Non-Arrhenius and dispersive bond breaking from a Gaussian spread of barriers

**The model**

An amorphous SiO₂ film under constant field and temperature holds N₀ breakable Si–O bonds per volume. A bond with barrier E breaks at the rate

r(E) = ν exp(−E/kT).

Here k is the Boltzmann constant and ν is an attempt frequency common to all bonds. Bonds break independently and do not heal. Their barriers, taken at the applied field, follow the Gaussian density

g(E) = exp[−(E − E₀)²/(2σ²)] / (σ√(2π)).

N(t) is the density of broken bonds, with N(0) = 0, and F = N/N₀ is the broken fraction. The quantities ν, E₀ and σ do not depend on T. Logarithms are natural, Γ is the gamma function, φ is the standard normal density and Φ its cumulative distribution. Four abbreviations are used:

E_d = kT ln(νt)
ε = kT/σ
z = (E_d − E₀)/σ
m = kT(E₀ − E_d)/σ² = −εz

E_d is the demarcation energy: a bond with E = E_d has r(E)t = 1.

**The result**

(A) Initial mean rate per bond:
R = F′(0) = ν exp[−E₀/kT + σ²/(2(kT)²)].
Its apparent activation energy is Eₐ = −d ln R/d(1/kT) = E₀ − σ²/kT.

(B) For ε → 0 at fixed z:
N → N₀ Φ[(E_d − E₀)/σ].

(C) The local time exponent n = d ln N/d ln t in the low-energy tail, for ε → 0 at fixed m:
n → m if 0 < m < 1, and n → 1 if m > 1.

The two cases of (C) meet at m = 1, where E_d = E₀ − σ²/kT = Eₐ. The corresponding time is t* = ν⁻¹ exp(Eₐ/kT).

Since Eₐ depends on T, ln R is not a straight line in 1/T: the kinetics are non-Arrhenius. Since dm/d ln t = −ε², the exponent m falls with time: the kinetics are dispersive.

**Route 1: integrate over the barriers**

A bond with barrier E is broken by time t with probability 1 − exp(−rt). Averaging over the barriers gives

F(t) = ∫ g(E) [1 − exp(−r(E)t)] dE, with E from −∞ to ∞.

*Initial rate.* The quotient [1 − exp(−rt)]/t is bounded by r and tends to r as t → 0. Since ∫ g r dE is finite, F′(0) = ∫ g r dE. Completing the square in the exponent gives

(E − E₀)²/(2σ²) + E/kT = (E − E₀ + σ²/kT)²/(2σ²) + E₀/kT − σ²/(2(kT)²).

The first term on the right integrates to 1 with the prefactor of g, and the other two give R. Differentiating ln R with respect to 1/kT gives Eₐ. The bonds that carry the initial rate therefore form a Gaussian of width σ centred at Eₐ, not at E₀.

*Demarcation front.* Write E = E₀ + σu. Then rt = exp[(z − u)/ε]. As ε → 0, the breaking probability tends to 1 for u < z and to 0 for u > z. It is bounded by 1, so the limit may be taken under the integral:

F → ∫ φ(u) du from −∞ to z = Φ(z).

This is (B).

*Tail, 0 < m < 1.* Put E = E_d + kT x, so that rt = e^(−x). Expanding the Gaussian exponent about E_d gives

g(E) = g(E_d) exp(mx − ε²x²/2).

The fraction and its logarithmic derivative become, with x from −∞ to ∞,

F = kT g(E_d) ∫ exp(mx − ε²x²/2) [1 − exp(−e^(−x))] dx,
dF/d ln t = kT g(E_d) ∫ exp(mx − ε²x²/2) e^(−x) exp(−e^(−x)) dx.

Both integrands are bounded by their forms at ε = 0, whose integrals converge for 0 < m < 1. With y = e^(−x), the second integral tends to ∫ y^(−m) e^(−y) dy = Γ(1 − m), with y from 0 to ∞. Integration by parts turns the first into Γ(1 − m)/m. Hence

F / [kT g(E_d)] → Γ(1 − m)/m,
n = (dF/d ln t)/F → m.

*Early times, m > 1.* Let ⟨…⟩ₐ be the average over the Gaussian centred at Eₐ, and let y = rt. Since g r = R times that Gaussian,

F = Rt ⟨(1 − e^(−y))/y⟩ₐ,
dF/d ln t = Rt ⟨e^(−y)⟩ₐ.

The front lies below Eₐ by (Eₐ − E_d)/σ = (m − 1)/ε widths. This distance grows without bound as ε → 0, so y → 0 for every fixed value of (E − Eₐ)/σ. Both averages are over functions between 0 and 1, and both tend to 1. Thus F/(Rt) → 1 and n → 1.

**Route 2: treat the lifetime as a random variable**

A bond's lifetime τ can be written as

ντ = X exp(E/kT),

where X has the density e^(−X) for X > 0 and is independent of E. The two factors have the averages

⟨X^(−p)⟩ = Γ(1 − p), for Re p < 1,
⟨exp(−pE/kT)⟩ = exp[−pE₀/kT + p²/(2ε²)].

The product of the two is ⟨(ντ)^(−p)⟩. The step function that selects τ < t is the inverse Laplace transform of 1/p in the variable ln(t/τ). Averaging it gives, on a vertical line Re p = c with 0 < c < 1,

F(t) = (1/2πi) ∫ (νt)^p Γ(1 − p) exp[−pE₀/kT + p²/(2ε²)] dp/p.

The factor exp[p²/(2ε²)] decays as |Im p| → ∞, so the line may be shifted sideways if poles are accounted for.

*Initial rate.* Shift the line to Re p = 3/2. It crosses the pole of Γ(1 − p) at p = 1, whose residue is −1. A shift to the right subtracts the residue, so

F(t) = νt exp[−E₀/kT + 1/(2ε²)] + O(t^(3/2)).

The coefficient of t is R, since 1/ε² = σ²/(kT)². Its logarithmic slope again gives Eₐ = E₀ − σ²/kT.

*Demarcation front.* Hold z fixed and put p = εq, with Re q = c′ > 0 fixed. Then

F = (1/2πi) ∫ Γ(1 − εq) exp(qz + q²/2) dq/q.

As ε → 0, the gamma function tends to 1. What remains is the same inversion formula for a standard normal variable u, because ⟨e^(−qu)⟩ = exp(q²/2). Its value is Φ(z).

*Tail, 0 < m < 1.* In terms of m, the exponent is [(p − m)² − m²]/(2ε²). Choose the line through the saddle point, p = m + iεs:

F = (ε/2π) exp[−m²/(2ε²)] ∫ Γ(1 − m − iεs)/(m + iεs) exp(−s²/2) ds, with s from −∞ to ∞.

As ε → 0, the integral tends to √(2π) Γ(1 − m)/m. The derivative d/d ln t multiplies the integrand by p, which tends to m at the saddle. So n → m.

*Early times, m > 1.* Place the line at Re p = c″, between 1 and the smaller of m and 2. The pole at p = 1 gives Rt. Relative to Rt, the remaining integral is bounded by a constant times exp{[(c″ − m)² − (1 − m)²]/(2ε²)}. This vanishes as ε → 0, because c″ is nearer to m than 1 is. The same bound holds after multiplication by p, so n → 1.

*A form for numerical evaluation.* The condition τ < t reads E + kT ln X < E_d. Averaging over E first gives, at any ε,

F = ∫ e^(−X) Φ(z − ε ln X) dX, with X from 0 to ∞.

**Numbers for a model oxide**

Take σ = 0.2 eV and T = 400 K, with an assumed mean barrier E₀ = 2.0 eV and an assumed ν = 10¹³ s⁻¹. The values below belong to this model.

- kT = 0.0345 eV and ε = 0.172.
- Eₐ = 0.840 eV, which is lower than E₀ by 1.16 eV.
- R = 1.29 × 10⁻⁵ s⁻¹, which is 2.04 × 10⁷ times the rate of a bond at E₀.
- The tail of the Gaussian at E < 0 supplies a share 1.3 × 10⁻⁵ of R.
- The crossover time is t* = 0.00378 s.

At t = 1 ns, before t*:
E_d = 0.317 eV and m = 1.45. The limit (C) gives n = 1; the integral gives n = 0.998 and F = 1.29 × 10⁻¹⁴.

At t = 10000 s, after t*:
E_d = 1.35 eV and m = 0.561. The limit (C) gives n = m; the integral gives n = 0.551 and F = 0.00111.

At the later time, Φ(z) = 5.70 × 10⁻⁴, which is below the integral's F. The tail form of F contains the factor Γ(1 − m) = 2.02, which the tail of Φ lacks. The exponent is insensitive to this factor at leading order, because it cancels in (dF/d ln t)/F.

Time t is varied in the plot of the local exponent n, which compares the integral with the limit (C) at fixed T = 400 K, σ = 0.2 eV, E₀ = 2.0 eV and ν = 10¹³ s⁻¹. The limit has a corner at t* = 0.00378 s, where n leaves 1 and starts to follow m. At the finite ε of the model oxide the integral rounds this corner off, running below the limit around t* and close to it well away from t*.

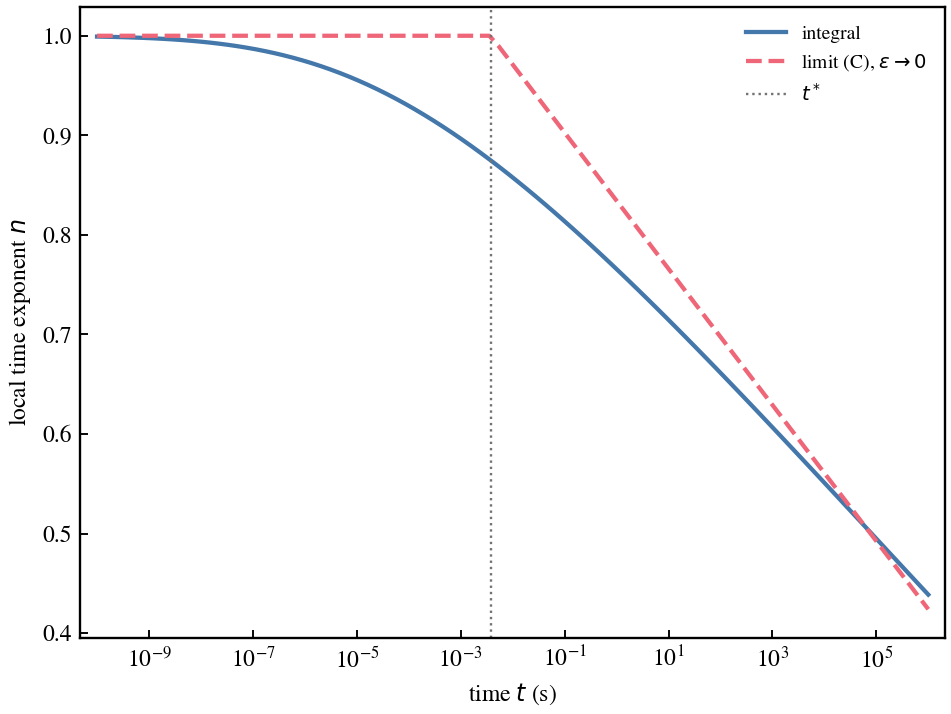

**What each route assumes**

Both routes assume:
- independent first-order breaking without healing, at constant field and temperature;
- one ν for all bonds, with ν, E₀ and σ independent of T;
- a Gaussian that extends over all E, including E < 0;
- ε → 0 for (B) and (C). Result (A) holds at any ε.

Route 1 assumes:
- the breaking probability 1 − exp(−rt) at each barrier;
- a finite ∫ g r dE for the initial rate;
- for the front, a density of fixed shape in (E − E₀)/σ. The Gaussian form does not enter that step, so another shape gives its own cumulative distribution in place of Φ;
- for the tail exponent, the Gaussian expansion of g about E_d.

Route 2 assumes:
- a lifetime that factorises into exp(E/kT) and a variable X independent of E;
- a barrier average ⟨exp(−pE/kT)⟩ that is analytic in p beyond p = 1, so that the pole of Γ(1 − p) can be crossed;
- decay of that average along vertical lines, which the Gaussian supplies.